# Flat density in the global particle balance of a cylinder

The global particle balance fixes the electron temperature of a discharge by equating volume ionisation to the ion loss at the walls. Its short form treats the plasma density as flat: the central density stands for the density everywhere in the volume. This page drops that assumption and derives the first correction. The setting is a helicon tube with argon as process gas at 2 mTorr, radius 5 cm and length 50 cm. For the model parameters listed below, the flat balance gives 3.84 eV and the first correction adds 0.295 eV.

## Premises and conventions

The electron temperature $T_e$ is written as an energy, so Boltzmann's constant is absorbed in it. The gas temperature $T_g$ is in kelvin. The cylinder has radius $R$ and length $L$, with end walls at $z=\pm L/2$. Sheath thickness is neglected against $R$ and $L$.

The derivation uses these premises:

- The plasma is quasineutral and electropositive, with singly charged ions of mass $M$.
- $T_e$ and the gas density $n_g$ are uniform, and the electrons are Maxwellian.
- Ions are made by electron impact on ground-state atoms and are lost at the walls. There is no recombination in the volume.
- Ions are cold and cross every sheath edge at the Bohm speed $u_B=\sqrt{T_e/M}$, directed along the wall normal.
- The density at the side wall is $h_R$ times the density on the axis at the same $z$. The density at an end wall is $h_L$ times the density in the midplane at the same $r$.
- The axial magnetic field of the helicon tube enters through the values of $h_R$ and $h_L$. These ratios, like $n_g$, are held fixed when the power or the temperature changes.

## Where the assumption enters

Let $n_0$ be the density at the centre of the tube and $K_{iz}(T_e)$ the ionisation rate coefficient. With a flat density, the number of ions made per unit time is

$$
n_g K_{iz}\,n_0\,\pi R^2 L .
$$

The side wall has area $2\pi RL$ and edge density $h_R n_0$. The two end walls have total area $2\pi R^2$ and edge density $h_L n_0$. The number of ions lost per unit time is therefore

$$
u_B n_0\left(2\pi R L\,h_R+2\pi R^2 h_L\right).
$$

Equating the two and dividing by $n_0 n_g u_B\,\pi R^2L$ gives

$$
\frac{K_{iz}(T_e)}{u_B(T_e)}=\frac{1}{n_g d_0},\qquad
d_0=\frac{RL}{2(Rh_L+Lh_R)},\qquad
\frac1{d_0}=2\left(\frac{h_R}{R}+\frac{h_L}{L}\right).
$$

Here $d_0$ is the effective length $d_{\rm eff}$ of the flat balance. The flat density has been used in three places:

1. in the volume, where the density was set to $n_0$ throughout;
2. along the side wall, where the edge density was set to $h_Rn_0$ over the full length;
3. across the end walls, where the edge density was set to $h_Ln_0$ over the full radius.

All three have to change together.

## The balance with a density profile

Take a product profile with $\rho=r/R$ and $\zeta=2|z|/L$:

$$
n(r,z)=n_0\left[1-(1-h_R)\rho^{\,q}\right]\left[1-(1-h_L)\zeta^{\,q}\right],\qquad q>0 .
$$

It equals $n_0$ at the centre and has the required edge ratios at the walls. The exponent $q$ sets the shape. For $q=2$ both factors are parabolas. For $q\to\infty$ the density is flat in the interior and drops at the edge, which is the assumption under study.

The radial factor has to be averaged over the cross-section, with weight $2\rho\,d\rho$. The axial factor is averaged over the length, with weight $d\zeta$:

$$
A_R=\int_0^1 2\rho\left[1-(1-h_R)\rho^{\,q}\right]d\rho=1-\delta_R,\qquad
\delta_R=\frac{2(1-h_R)}{q+2},
$$

$$
A_L=\int_0^1\left[1-(1-h_L)\zeta^{\,q}\right]d\zeta=1-\delta_L,\qquad
\delta_L=\frac{1-h_L}{q+1}.
$$

The numbers $\delta_R$ and $\delta_L$ are called profile defects here. Both vanish for $q\to\infty$.

Volume ionisation now carries the factor $A_RA_L$. The side-wall loss carries $A_L$, because the edge density there follows the axial profile. The end-wall loss carries $A_R$, because the edge density there follows the radial profile:

$$
n_gK_{iz}n_0\,\pi R^2L\,A_RA_L
=u_Bn_0\left(2\pi RL\,h_RA_L+2\pi R^2h_LA_R\right).
$$

Division by $n_0n_gu_B\,\pi R^2L\,A_RA_L$ leaves

$$
\frac{K_{iz}}{u_B}=\frac1{n_gd},\qquad
\frac1d=2\left(\frac{h_R}{RA_R}+\frac{h_L}{LA_L}\right).
$$

The axial average has cancelled from the radial term, and the radial average from the axial term. The form of the balance is unchanged, with $d$ in place of $d_0$.

It helps to write the change as a ratio. Let $w_R$ and $w_L$ be the fractions of the ions that reach the side wall and the end walls in the flat balance:

$$
w_R=\frac{Lh_R}{Lh_R+Rh_L},\qquad w_L=1-w_R .
$$

Then

$$
G\equiv\frac{d_0}{d}=\frac{w_R}{1-\delta_R}+\frac{w_L}{1-\delta_L}.
$$

For $h_R,h_L<1$ and finite $q$ both defects are positive and $G>1$. The plasma holds fewer ions for a given wall loss than the flat balance counts, so each electron has to ionise more often.

## A rate coefficient for the model

To turn $G$ into a temperature, the model needs $K_{iz}(T_e)$. Let the ionisation cross-section rise linearly above a threshold energy $\varepsilon_{iz}$,

$$
\sigma(\varepsilon)=\sigma_0\left(\frac{\varepsilon}{\varepsilon_{iz}}-1\right)\quad(\varepsilon>\varepsilon_{iz}),
$$

and vanish below it. The Maxwellian average of $\sigma v$, written over the energy $\varepsilon=m_ev^2/2$, is

$$
K_{iz}=\sqrt{\frac{8}{\pi m_e}}\;T_e^{-3/2}\int_{\varepsilon_{iz}}^\infty\sigma(\varepsilon)\,\varepsilon\,e^{-\varepsilon/T_e}\,d\varepsilon .
$$

The integral equals $\sigma_0T_e^2\,(1+2T_e/\varepsilon_{iz})\,e^{-\varepsilon_{iz}/T_e}$. With $t=T_e/\varepsilon_{iz}$ this gives

$$
K_{iz}=\sigma_0\sqrt{\frac{8T_e}{\pi m_e}}\,(1+2t)\,e^{-1/t}.
$$

The Bohm speed also varies as $\sqrt{T_e}$, so the square root cancels in the quotient:

$$
\frac{K_{iz}}{u_B}=\kappa F(t),\qquad
\kappa=\sigma_0\sqrt{\frac{8M}{\pi m_e}},\qquad
F(t)=(1+2t)\,e^{-1/t}.
$$

The logarithmic slope of $F$ is

$$
s(t)=\frac{d\ln F}{d\ln t}=\frac1t+\frac{2t}{1+2t}.
$$

It is positive, so $F$ rises from zero without bound as $t$ runs from zero to infinity. Each value of $n_gd$ therefore belongs to one electron temperature.

## The first correction

Let $t_0$ solve the flat balance, $\kappa F(t_0)=1/(n_gd_0)$, and let $T_0=t_0\varepsilon_{iz}$. Dividing the balance with a profile by the flat one gives

$$
\ln F(t)-\ln F(t_0)=\ln G .
$$

Now multiply both defects by a bookkeeping factor $\lambda$. The value $\lambda=0$ is the flat density and $\lambda=1$ is the chosen profile. To first order in $\lambda$,

$$
\ln G=\lambda D_1,\qquad D_1=w_R\delta_R+w_L\delta_L,
$$

while the left side is $s_0\,(T_e-T_0)/T_0$ with $s_0=s(t_0)$. Setting $\lambda=1$ gives the first correction:

$$
\boxed{\;\frac{\Delta T_1}{T_0}=\frac{w_R\delta_R+w_L\delta_L}{s_0}\;}
$$

The numerator is the mean profile defect, weighted by where the ions go. The denominator converts a relative change in ionisation demand into a relative change in temperature.

For parabolic factors, $q=2$, the defects are $\delta_R=(1-h_R)/2$ and $\delta_L=(1-h_L)/3$.

## Size in the helicon tube

The geometry, the pressure and the ion mass are given. The other entries are assumed parameters of the model, and the temperatures below are results of that model.

| Quantity | Value | Status |
|---|---:|---|
| Pressure | 2 mTorr | given |
| Radius $R$ | 5 cm | given |
| Length $L$ | 50 cm | given |
| Ion mass $M$ | 40 amu | given |
| Gas temperature $T_g$ | 300 K | assumed |
| Edge ratio $h_R$ | 0.3 | assumed |
| Edge ratio $h_L$ | 0.2 | assumed |
| Threshold $\varepsilon_{iz}$ | 16 eV | assumed |
| Cross-section scale $\sigma_0$ | 2 × 10⁻²⁰ m² | assumed |
| Profile exponent $q$ | 2 | assumed |

**Flat balance.** The ideal gas law gives $n_g=p/(k_BT_g)$ = 6.44 × 10¹⁹ m⁻³. The effective length is $d_0$ = 7.81 cm, and $\kappa$ = 8.62 × 10⁻¹⁸ m². The balance then requires $F(t_0)$ = 0.0231. Its root is $t_0$ = 0.240, or $T_0$ = 3.84 eV.

**Weights and defects.** The side wall takes the fraction $w_R$ = 0.938 of the ions. The defects are $\delta_R$ = 0.350 and $\delta_L$ = 0.267, so the weighted defect is $D_1$ = 0.345. The radial profile supplies 95.2 percent of it.

**First correction.** The slope is $s_0$ = 4.49. The boxed formula gives a relative shift of 7.69 percent, or $\Delta T_1$ = 0.295 eV. The corrected temperature is 4.14 eV.

## What the first term leaves out

The balance with the profile can also be solved without expansion. With $G$ = 1.53, its root is $T_e$ = 4.24 eV, a shift of 0.398 eV from the flat value. The first correction supplies 74.2 percent of this shift.

The next term shows where the difference arises. Define

$$
D_2=w_R\delta_R^2+w_L\delta_L^2,\qquad
s_0'=\left.\frac{ds}{d\ln t}\right|_{t_0}=\frac{2t_0}{(1+2t_0)^2}-\frac1{t_0}.
$$

Through second order, $\ln G=\lambda D_1+\lambda^2(D_2-D_1^2/2)$. With $y=\ln(T_e/T_0)$, the left side of the logarithmic balance is $s_0y+s_0'y^2/2$. Solving for $y$ order by order and using $T_e/T_0=1+y+y^2/2$ to the same order gives the second-order term

$$
\frac{\Delta T_2}{T_0}=\frac{D_2-D_1^2/2}{s_0}-\frac{s_0'D_1^2}{2s_0^3}+\frac{D_1^2}{2s_0^2}.
$$

In the tube this is 0.0726 eV. The first part, which comes from the curvature of $\ln G$, contributes 0.0513 eV of it. After both terms, 0.0301 eV of the full shift remains.

## Dependence on the profile shape

The edge ratios do not determine the profile between centre and wall. The exponent $q$ tests how much that freedom matters. The table keeps every other parameter fixed.

| $q$ | $A_R$ | $A_L$ | First-order $T_e$ (eV) | Full $T_e$ (eV) |
|---:|---:|---:|---:|---:|
| 2 | 0.650 | 0.733 | 4.14 | 4.24 |
| 4 | 0.767 | 0.840 | 4.04 | 4.08 |
| 8 | 0.860 | 0.911 | 3.96 | 3.97 |
| $\infty$ | 1 | 1 | 3.84 | 3.84 |

Both defects fall as $q$ grows, so the temperature falls towards the flat value.

The profile exponent $q$ is varied in the plot at a pressure of 2 mTorr, with $h_R$ = 0.3, $h_L$ = 0.2 and all other parameters fixed at their values for the helicon tube. The first correction stays below the full solution, and the gap between them closes as both approach the flat value of 3.84 eV.

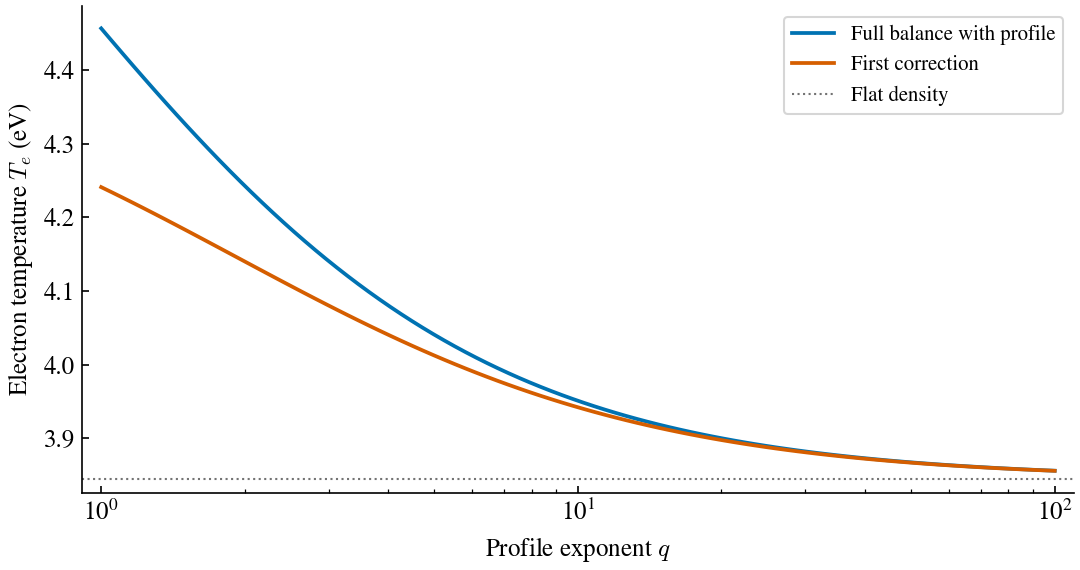

## Two ways to read the correction

**As an ion lifetime.** Divide the number of ions in the tube by the number lost per unit time. In steady state the quotient is $1/(n_gK_{iz})$, which the balance turns into

$$
\tau=\frac{d}{u_B}.
$$

The flat balance gives 25.7 µs, and the full solution with the profile gives 16.0 µs. The shorter lifetime demands a higher ionisation frequency, and hence a higher temperature.

**As a pressure.** The balance contains the gas density through the product $n_gd=n_gd_0/G$. With the edge ratios and $T_g$ held fixed, the flat balance returns the full temperature if its pressure is lowered to $p/G$ = 1.31 mTorr. Using the flat formula at the true pressure is thus equivalent to overstating the pressure by the factor $G$.

## Two traps when applying it

**Correcting the volume alone.** If the mean density is put into the ionisation term while both wall terms stay flat, the demand rises by $1/(A_RA_L)$ instead of $G$. Since $w_R+w_L=1$ and both averages lie below one, this factor is larger than $G$. In the tube it would give 4.59 eV instead of 4.24 eV. The wall terms need their own averages.

**Correcting twice.** Suppose the edge ratios are defined with the mean density instead of the central one:

$$
\bar h_R=\frac{h_R}{A_R},\qquad \bar h_L=\frac{h_L}{A_L}.
$$

Here $\bar h_R$ compares the side-wall density with the cross-section mean at the same $z$, and $\bar h_L$ compares the end-wall density with the axial mean at the same $r$. Inserting them gives

$$
\frac1d=2\left(\frac{\bar h_R}{R}+\frac{\bar h_L}{L}\right).
$$

This is the short formula again, with the profile already included. In the tube the mean-based ratios are $\bar h_R$ = 0.462 and $\bar h_L$ = 0.273. Before applying the boxed correction, check which density the ratios refer to: it belongs to ratios based on the central density.

## Absorbed power

The central density $n_0$ cancels from the balance with a profile, as it does from the flat one. The averages $A_R$ and $A_L$ depend on $h_R$, $h_L$ and $q$, and not on $n_0$. Let $\varepsilon_T(T_e)$ be the energy lost from the discharge per ion lost, taken as a function of $T_e$ at fixed gas conditions. The absorbed power is then

$$
P=\varepsilon_T(T_e)\,u_B(T_e)\,n_0\left(2\pi RL\,h_RA_L+2\pi R^2h_LA_R\right).
$$

With $T_e$ already fixed by the particle balance, $P$ is proportional to $n_0$. Doubling the power doubles the density and leaves the temperature unchanged. Under the stated premises, dropping the flat density therefore shifts the value of $T_e$ but keeps it independent of absorbed power.